\section*{Landau--Zener speed limit of a bucket-brigade shuttle}

\subsection*{Problem 1: one transfer as a two-level problem}

\textbf{Lecturer.} An electron moves from dot $L$ to dot $R$ through a tunnel coupling $t>0$. The detuning $\varepsilon=E_L-E_R$ rises as $\varepsilon=a\tau$, with time $\tau$ and constant sweep rate $a>0$. Spin, valley and environment are left out of the model. Find the gap, and a single equation for the amplitude in $L$.

\textbf{Student.} The gap must be $t$, since $t$ is the coupling.

\textbf{Lecturer.} Diagonalise before you decide. In the basis $(L,R)$,
\begin{equation}
H=\begin{pmatrix}\varepsilon/2 & t\\ t & -\varepsilon/2\end{pmatrix},
\qquad E_\pm=\pm\sqrt{\varepsilon^2/4+t^2}.
\end{equation}
The gap is $\sqrt{\varepsilon^2+4t^2}$, with minimum $2t$ at $\varepsilon=0$. The lower state tends to $L$ for $\varepsilon\to-\infty$ and to $R$ for $\varepsilon\to+\infty$. A transfer therefore fails if the electron is still in $L$ at the end.

For the amplitudes, set
\begin{equation}
s=\tau\sqrt{a/\hbar},\qquad \delta=\frac{t^2}{\hbar a},\qquad
c_L=e^{-is^2/4}b_L,\qquad c_R=e^{is^2/4}b_R .
\end{equation}
The Schr\"odinger equation becomes, with primes for $d/ds$,
\begin{equation}
i b_L'=\sqrt{\delta}\,e^{is^2/2}\,b_R,\qquad
i b_R'=\sqrt{\delta}\,e^{-is^2/2}\,b_L .
\end{equation}
Differentiate the first equation and insert the second:
\begin{equation}
b_L''-is\,b_L'+\delta\,b_L=0 .
\end{equation}
The coupling and the sweep rate enter through the single number $\delta$.

\subsection*{Problem 2: the failure probability}

\textbf{Lecturer.} The electron starts in $L$ at $s\to-\infty$. Find the probability $P$ that it is in $L$ at $s\to+\infty$.

\textbf{Student.} That equation has a variable coefficient. Are you going to guess the answer?

\textbf{Lecturer.} I propose an integral, and you check it:
\begin{equation}
b_L(s)=\int_C h(p)\,F(p,s)\,dp,\qquad h=(-ip)^{-i\delta},\qquad F=e^{i(p-s)^2/2}.
\end{equation}
The power takes its principal branch, so its cut runs from $0$ down the negative imaginary axis. The contour $C$ is a straight line in the direction $e^{i\pi/4}$ that passes above the origin. Along it $F$ decays as a Gaussian at both ends.

\textbf{Student.} Differentiating gives $F_{ss}-isF_s=i\,\partial_p(pF)$. Integrating by parts moves the derivative onto $h$, and $p\,h'=-i\delta h$. So
\begin{equation}
b_L''-is\,b_L'=-i\int_C p\,h'F\,dp=-\delta\,b_L .
\end{equation}
It solves the equation. But does it start in $L$?

\textbf{Lecturer.} For $s<0$, shift $C$ to the parallel line $p=s+e^{i\pi/4}q$, which also passes above the origin, so no cut is crossed. There $|F|=e^{-q^2/2}$, $|h|\le e^{\pi\delta}$ and $|p|\ge|s|/\sqrt2$. Since $\partial_sF=-\partial_pF$, another integration by parts gives
\begin{equation}
|b_R|=\frac{|b_L'|}{\sqrt\delta}
=\sqrt\delta\,\left|\int_C\frac{h}{p}\,F\,dp\right|
\le\frac{2\sqrt{\pi\delta}\,e^{\pi\delta}}{|s|}\;\longrightarrow\;0 .
\end{equation}
The electron does start in $L$. On the same line $h(p)/h(s)\to1$ at each fixed $q$, so the Gaussian integral leaves $|b_L|\to\sqrt{2\pi}\,|h(s)|$.

\textbf{Student.} For $s>0$ the line through $s$ runs below the origin. You would cross the cut.

\textbf{Lecturer.} Yes, so the contour gains a detour along both sides of the cut, $p=-iy$ with $0<y<s$. There $|F|=e^{-sy}$, so the detour contributes at most $2e^{\pi\delta}/s$ to $b_L$, which vanishes as $s\to\infty$. Again $|b_L|\to\sqrt{2\pi}\,|h(s)|$. The argument of $-ip$ is $+\pi/2$ for $p<0$ and $-\pi/2$ for $p>0$, hence
\begin{equation}
|h|=e^{+\pi\delta/2}\ (p<0),\qquad |h|=e^{-\pi\delta/2}\ (p>0).
\end{equation}
The squared ratio of final to initial amplitude is the Landau--Zener probability
\begin{equation}
P=e^{-2\pi\delta}=\exp\!\left(-\frac{2\pi t^2}{\hbar a}\right).
\end{equation}

\textbf{Student.} With a gap of $2t$, I would have expected $(2t)^2$ in the exponent.

\textbf{Lecturer.} Write $\Delta=2t$, and the same exponent reads $-\pi\Delta^2/(2\hbar a)$. The prefactor changes with the choice of variable, and $P$ does not.

\subsection*{Problem 3: $N$ equal transfers}

\textbf{Lecturer.} A chain makes $N$ transfers with equal $t$ and $a$. Each starts with the electron in the intended dot if all earlier ones succeeded, and each has the failure probability of the infinite sweep. Keep the summed failure at or below $\eta$, with $0<\eta<1$. What are the smallest coupling and the largest speed?

\textbf{Student.} Probabilities do not just add. The chance of at least one failure is $1-(1-P)^N$.

\textbf{Lecturer.} Bernoulli's inequality $(1-P)^N\ge1-NP$ bounds that chance by $NP$. Bounding the sum therefore bounds the chance you name:
\begin{equation}
N\exp\!\left(-\frac{2\pi t^2}{\hbar a}\right)\le\eta
\quad\Longleftrightarrow\quad
t^2\ge\frac{\hbar a}{2\pi}\ln\frac{N}{\eta}.
\end{equation}
Now let each transfer sweep a detuning window $W$ and advance the electron by the dot pitch $\ell$. It takes a time $W/a$, so the speed is $v=\ell a/W$ and
\begin{equation}
v\le\frac{2\pi\,\ell\,t^2}{\hbar W\ln(N/\eta)} .
\end{equation}

\textbf{Student.} So twice the coupling buys twice the speed.

\textbf{Lecturer.} It buys four times the speed at fixed $N$, $\eta$, $\ell$ and $W$, because $t$ enters squared.

\subsection*{Problem 4: one weak link}

\textbf{Lecturer.} One link has coupling $t_w$, and the other $N-1$ have $t_0>t_w$, with $N\ge2$. All are swept at the same rate. Find the largest $a$.

\textbf{Student.} Put $t_w$ into the formula for $N$ equal links. Done.

\textbf{Lecturer.} That rate is safe, but it charges every link with the failure of the worst one. Write the actual sum:
\begin{equation}
x+(N-1)x^{r}=\eta,\qquad
x=\exp\!\left(-\frac{2\pi t_w^2}{\hbar a}\right),\qquad r=\frac{t_0^2}{t_w^2}>1 .
\end{equation}
The left side grows with $x$, so there is one solution $x_*$. For $0<x<1$ the left side lies between $x$ and $Nx$, hence $\eta/N<x_*<\eta$ and
\begin{equation}
\frac{2\pi t_w^2}{\hbar\ln(N/\eta)}<a_{\max}<\frac{2\pi t_w^2}{\hbar\ln(1/\eta)} .
\end{equation}

\textbf{Student.} A bracket is not an answer. Which end is it?

\textbf{Lecturer.} Since $x_*<\eta$, the equation itself gives
\begin{equation}
0<\frac{\eta-x_*}{\eta}<(N-1)\,\eta^{\,r-1}.
\end{equation}
When the right side is much smaller than one, $x_*$ is close to $\eta$. The limit then sits at the upper end, and $N$ drops out of it.

\subsection*{Problem 5: the weak link in numbers}

\textbf{Lecturer.} The weak link has $t_w=$ 2 $\mu$eV. Take a model chain with 100 transfers and a failure budget $\eta=$ 0.001. The other links have an assumed coupling of 10 $\mu$eV, the assumed window is 1 meV, and the assumed pitch is 100 nm. Find the speed limit at a common sweep rate. Then find what is gained if the weak link has its own rate.

\textbf{Student.} First the bracket. The lower end is 3.32 $\mu$eV/ns and the upper end is 5.53 $\mu$eV/ns. The bound $(N-1)\eta^{r-1}$ is 9.9 × 10⁻⁷¹, so I take the upper end.

\textbf{Lecturer.} Solving the full sum gives $a_{\max}=$ 5.53 $\mu$eV/ns. Each transfer then takes 181 ns, and the speed limit is 0.553 m/s. The whole run lasts 18.1 $\mu$s.

\textbf{Student.} One bad link slows every good one. That seems wasteful.

\textbf{Lecturer.} Then give half the budget to the weak link and half to the others together:
\begin{equation}
a_w=\frac{2\pi t_w^2}{\hbar\ln(2/\eta)},\qquad
a_0=\frac{2\pi t_0^2}{\hbar\ln\!\big(2(N-1)/\eta\big)} .
\end{equation}
The failures add up to $\eta/2+\eta/2=\eta$, as before.

\textbf{Student.} That gives $a_w=$ 5.02 $\mu$eV/ns and $a_0=$ 78.3 $\mu$eV/ns. The run time is
\begin{equation}
T=\frac{W}{a_w}+(N-1)\frac{W}{a_0},
\end{equation}
which comes to 1.46 $\mu$s. The weak link itself is swept more slowly than before, yet the run is shorter by a factor of 12.4.

\textbf{Lecturer.} In this model the weak link sets the speed of the whole chain when all links share one sweep rate. With separate rates, its slow sweep is paid for once per run.

One common sweep rate is compared here with separate rates, through the run time as a function of $t_0$, with $t_w=$ 2 $\mu$eV, $N=$ 100, $\eta=$ 0.001 and $W=$ 1 meV held fixed. With a common rate, the run time soon levels off at 18.1 $\mu$s, however strong the other links are, while with separate rates it keeps falling. Only for $t_0$ close to $t_w$ does the half-and-half budget give the slightly longer run.

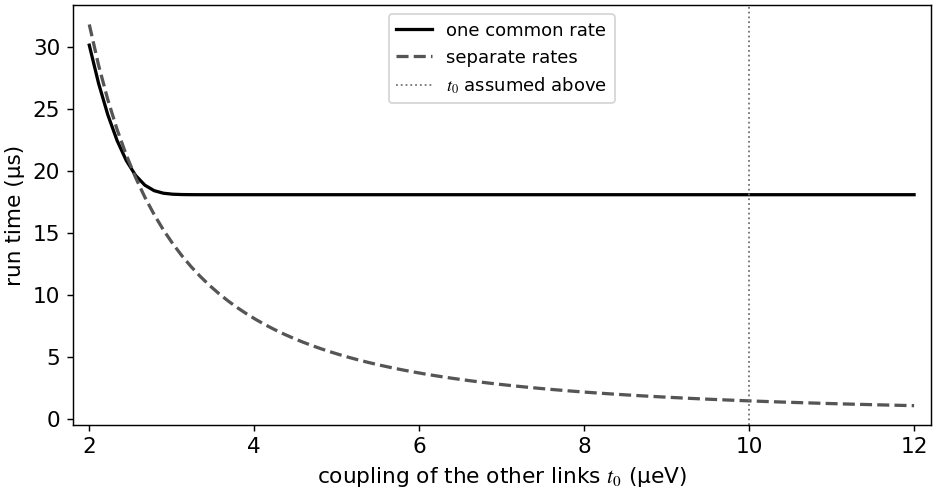

